Dear Clara,

An energy-flux formula for density-functional theory can be checked on a molecule that only translates: its flux must be its energy times its velocity. Below is that check for a model of H$_2$, first as a problem, then solved.

\section*{Problem}

An H$_2$ molecule moves along its axis $z$ with constant velocity $v=2000\,\mathrm{m/s}$. The protons A and B sit at $z=-d/2$ and $z=+d/2$ at the instant considered, with an assumed bond length $d=0.075\,\mathrm{nm}$, taken as the equilibrium length of the model. The electron density is assumed to be
\begin{equation}
n(\mathbf r)=\frac{1}{\pi\ell^3}\left(e^{-2r_A/\ell}+e^{-2r_B/\ell}\right),
\end{equation}
where $r_A,r_B$ are the distances to the protons and $\ell=0.05\,\mathrm{nm}$ is an assumed decay length. Both electrons occupy the real orbital $\phi=\sqrt{n/2}$.

Exchange and correlation are modelled by local exchange alone, with energy per electron $\epsilon_{xc}=-\frac34(3/\pi)^{1/3}e^2n^{1/3}$ and potential $v_{xc}=\frac43\epsilon_{xc}$. The ionic potential $v_0$ is a local model potential that travels rigidly with the molecule. It is chosen so that $\phi$ solves the Kohn--Sham equation, with $v_{KS}=v_0+v_H+v_{xc}$ vanishing at infinity.

Here $e^2$ stands for the squared elementary charge over $4\pi\varepsilon_0$, and all potentials are potential energies. The constants are $e^2=1.4400\,\mathrm{eV\,nm}$, $\hbar^2/m=0.076200\,\mathrm{eV\,nm^2}$ with $m$ the electron mass, and the proton mass $m_p=1.6726 \times 10^{-27}\,\mathrm{kg}$.

Find each term of the adiabatic energy flux, and compare the sum with $Ev$.

\section*{Solution}

\subsection*{The flux formula}

Adiabatic means that at each instant the orbitals are those of the ground state for the present nuclear positions. The energy $E$ therefore contains the kinetic energy of the moving protons, but no translational kinetic energy of the electrons. With $i$ running over occupied spin orbitals and $a$ over nuclei, take the energy density
\begin{equation}
e(\mathbf r)=\sum_i\phi_iH\phi_i-\tfrac12 nv_H+(\epsilon_{xc}-v_{xc})n+\sum_a e_a\,\delta(\mathbf r-\mathbf R_a),
\end{equation}
where $e_a$ is the kinetic energy of nucleus $a$ plus half of its repulsion with the others. For a localised system, $\dot e=-\nabla\cdot\mathbf j$ gives the integrated flux $\mathbf J=\int\mathbf j\,d\mathbf r=\int\mathbf r\,\dot e\,d\mathbf r$.

Differentiate the first term and use $H\phi_i=\varepsilon_i\phi_i$. This gives
\begin{equation}
\mathbf J_{KS}=\sum_i\left(\langle\phi_i|\mathbf rH|\dot\phi_i\rangle+\varepsilon_i\langle\dot\phi_i|\mathbf r|\phi_i\rangle\right)
\end{equation}
plus $\int\mathbf r\,n(\dot v_0+\dot v_H+\dot v_{xc})\,d\mathbf r$. The three parts of this remainder go as follows.

\textbf{Hartree.} Together with the derivative of $-\frac12nv_H$, the Hartree part is $\frac12\int\mathbf r(n\dot v_H-\dot nv_H)\,d\mathbf r$. Insert $\nabla^2v_H=-4\pi e^2n$ and integrate by parts:
\begin{equation}
\mathbf J_H=\frac{1}{4\pi e^2}\int\dot v_H\nabla v_H\,d\mathbf r .
\end{equation}

\textbf{Exchange-correlation.} What remains is $\mathbf J_{XC}=\int\mathbf r\,[\partial_t(n\epsilon_{xc})-v_{xc}\dot n]\,d\mathbf r$. It vanishes for a local functional, because $v_{xc}=d(n\epsilon_{xc})/dn$. For a gradient-dependent energy density $f(n,\nabla n)$ the same steps leave $\mathbf J_{XC}=-\int\dot n\,\partial f/\partial(\nabla n)\,d\mathbf r$. A term $f=c|\nabla n|^2$ then gives $2cv\int(\partial_zn)^2d\mathbf r$ along $z$ in our translation, which is nonzero for $c\neq0$.

\textbf{Ions.} I group the last terms as
\begin{equation}
\mathbf J_0=\int\mathbf r\,n\,\dot v_0\,d\mathbf r,\qquad \mathbf J_n=\frac{d}{dt}\sum_a\mathbf R_ae_a .
\end{equation}

The total is $\mathbf J=\mathbf J_{KS}+\mathbf J_H+\mathbf J_0+\mathbf J_n+\mathbf J_{XC}$. In uniform translation the first moment of $e(\mathbf r-\mathbf vt)$ grows at the rate $E\mathbf v$, so the sum must equal $E\mathbf v$.

\subsection*{The potentials of the model}

Let $w_A$ and $w_B=1-w_A$ be the fractions of $n$ that belong to the two exponentials, and $\gamma$ the angle between the directions from A and from B to $\mathbf r$. The Kohn--Sham equation gives $v_{KS}=\varepsilon+\hbar^2\nabla^2\phi/(2m\phi)$. The condition at infinity fixes $\varepsilon=-\hbar^2/(2m\ell^2)$, and differentiation yields
\begin{equation}
v_{KS}=\frac{\hbar^2}{m}\left[-\frac1\ell\left(\frac{w_A}{r_A}+\frac{w_B}{r_B}\right)+\frac{w_Aw_B}{\ell^2}(1-\cos\gamma)\right].
\end{equation}
Poisson's equation gives
\begin{equation}
v_H=e^2\sum_{j=A,B}\left[\frac1{r_j}-e^{-2r_j/\ell}\left(\frac1{r_j}+\frac1\ell\right)\right],
\end{equation}
and $v_0=v_{KS}-v_H-v_{xc}$ follows.

The plot below shows the four potentials along a line parallel to the molecular axis, at a distance $\ell/2$ from it, for $d=0.075$ nm and $\ell=0.05$ nm. Both $v_0$ and $v_{KS}$ have a well beside each proton, while $v_H$ is a single broad hump. The ionic wells are much deeper than those of $v_{KS}$, because $v_0$ must also offset the Hartree repulsion.

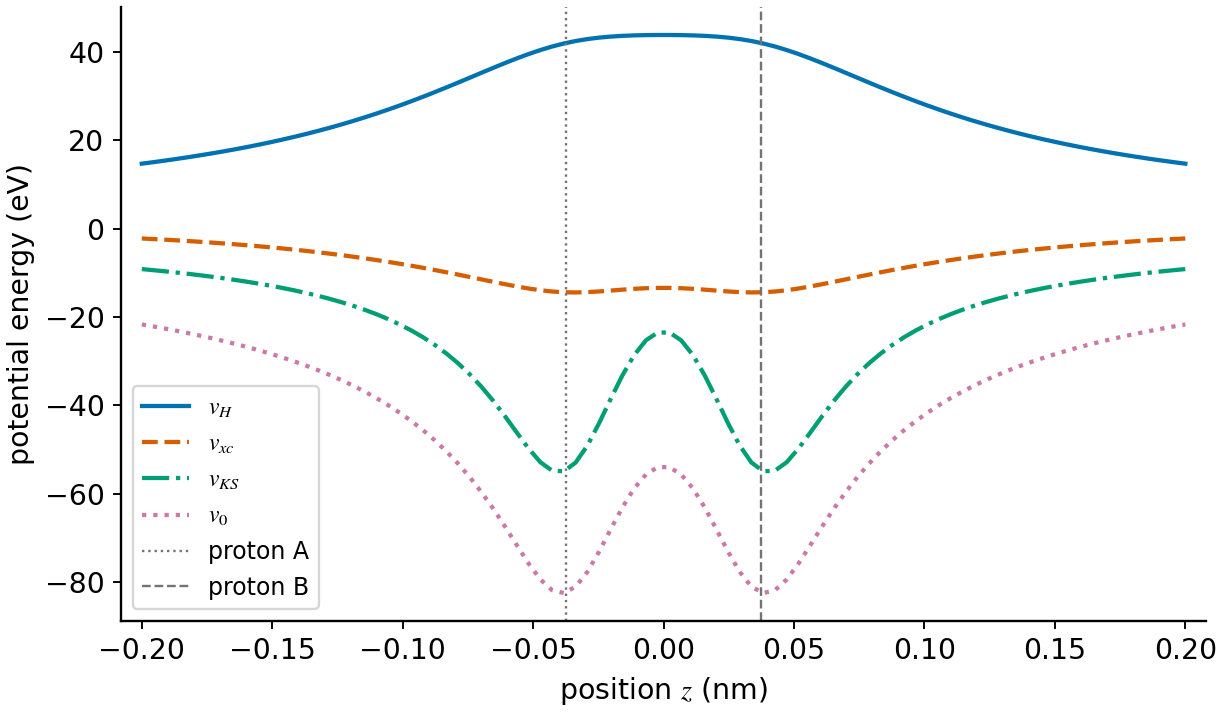

\subsection*{The terms in translation}

Every quantity carried along obeys $\dot f=-v\,\partial_zf$. Define
\begin{equation}
g=w_A\frac{z+d/2}{r_A}+w_B\frac{z-d/2}{r_B},\qquad \partial_zn=-\frac{2ng}{\ell}.
\end{equation}

For the orbital term, $H(z\phi)=\varepsilon z\phi-(\hbar^2/m)\partial_z\phi$ and $\langle\phi|z\,\partial_z\phi\rangle=-\frac12$. Two spin orbitals then give
\begin{equation}
\frac{J_{KS}}v=2\varepsilon+\frac{2\hbar^2}{m}\int(\partial_z\phi)^2d\mathbf r=\frac{\hbar^2}{m\ell^2}(G-1),\qquad G=\int ng^2\,d\mathbf r .
\end{equation}
The other terms are
\begin{align}
\frac{J_H}v&=-\frac1{4\pi e^2}\int(\partial_zv_H)^2d\mathbf r,\\
\frac{J_0}v&=-\int nz\,\partial_zv_0\,d\mathbf r=\int v_0\,n\left(1-\frac{2zg}\ell\right)d\mathbf r,\\
\frac{J_n}v&=\frac{e^2}d+m_pv^2 .
\end{align}

The part of $J_0$ that comes from $v_{KS}$ follows from $\langle\phi|[H,z\,\partial_z]|\phi\rangle=0$, which holds because $\phi$ is a real bound eigenstate of $H$:
\begin{equation}
-\int nz\,\partial_zv_{KS}\,d\mathbf r=-\frac{2\hbar^2}{m}\int(\partial_z\phi)^2d\mathbf r=-\frac{\hbar^2}{m\ell^2}G .
\end{equation}

The remaining integrals, including those for the parts of $J_0$ from $v_H$ and $v_{xc}$, are done numerically in $\xi=(r_A+r_B)/d$ and $\eta=(r_A-r_B)/d$, where $z=d\xi\eta/2$ and, after the azimuthal integration, $d\mathbf r=2\pi(d/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$.

With $\hbar^2/(m\ell^2)=30.480\,\mathrm{eV}$ and $G=0.41446$, the orbital term is $J_{KS}/v=-17.847\,\mathrm{eV}$. In $J_n/v$, the repulsion is $e^2/d=19.200\,\mathrm{eV}$ and the protons' kinetic energy is $m_pv^2=0.042\,\mathrm{eV}$. All terms together:

\begin{center}
\begin{tabular}{lr}
Term & $J/v$ (eV)\\
\hline
$J_{KS}$ & $-17.847$\\
$J_H$ & $-19.620$\\
$J_0$ & $-20.491$\\
$J_n$ & $19.241$\\
$J_{XC}$ & 0\\
\hline
Sum & $-38.716$
\end{tabular}
\end{center}

\subsection*{The energy, computed separately}

Integrating $e(\mathbf r)$ gives
\begin{equation}
E=2\varepsilon-E_H-\tfrac13E_x+\frac{e^2}d+m_pv^2,
\end{equation}
with $E_H=\frac12\int nv_H\,d\mathbf r=32.121\,\mathrm{eV}$ and $E_x=\int n\epsilon_{xc}\,d\mathbf r=-13.929\,\mathrm{eV}$. The factor $-\frac13$ comes from $\epsilon_{xc}-v_{xc}=-\frac13\epsilon_{xc}$. Hence $E=-38.716\,\mathrm{eV}$, and
\begin{equation}
Ev=-77433\,\mathrm{eV\,m/s},\qquad J=-77433\,\mathrm{eV\,m/s}.
\end{equation}

The two agree to better than one part in $10^6$. The flux points against the motion because $E$ is negative on the chosen energy scale. No single term equals $Ev$; the sum does.

Yours,

Anton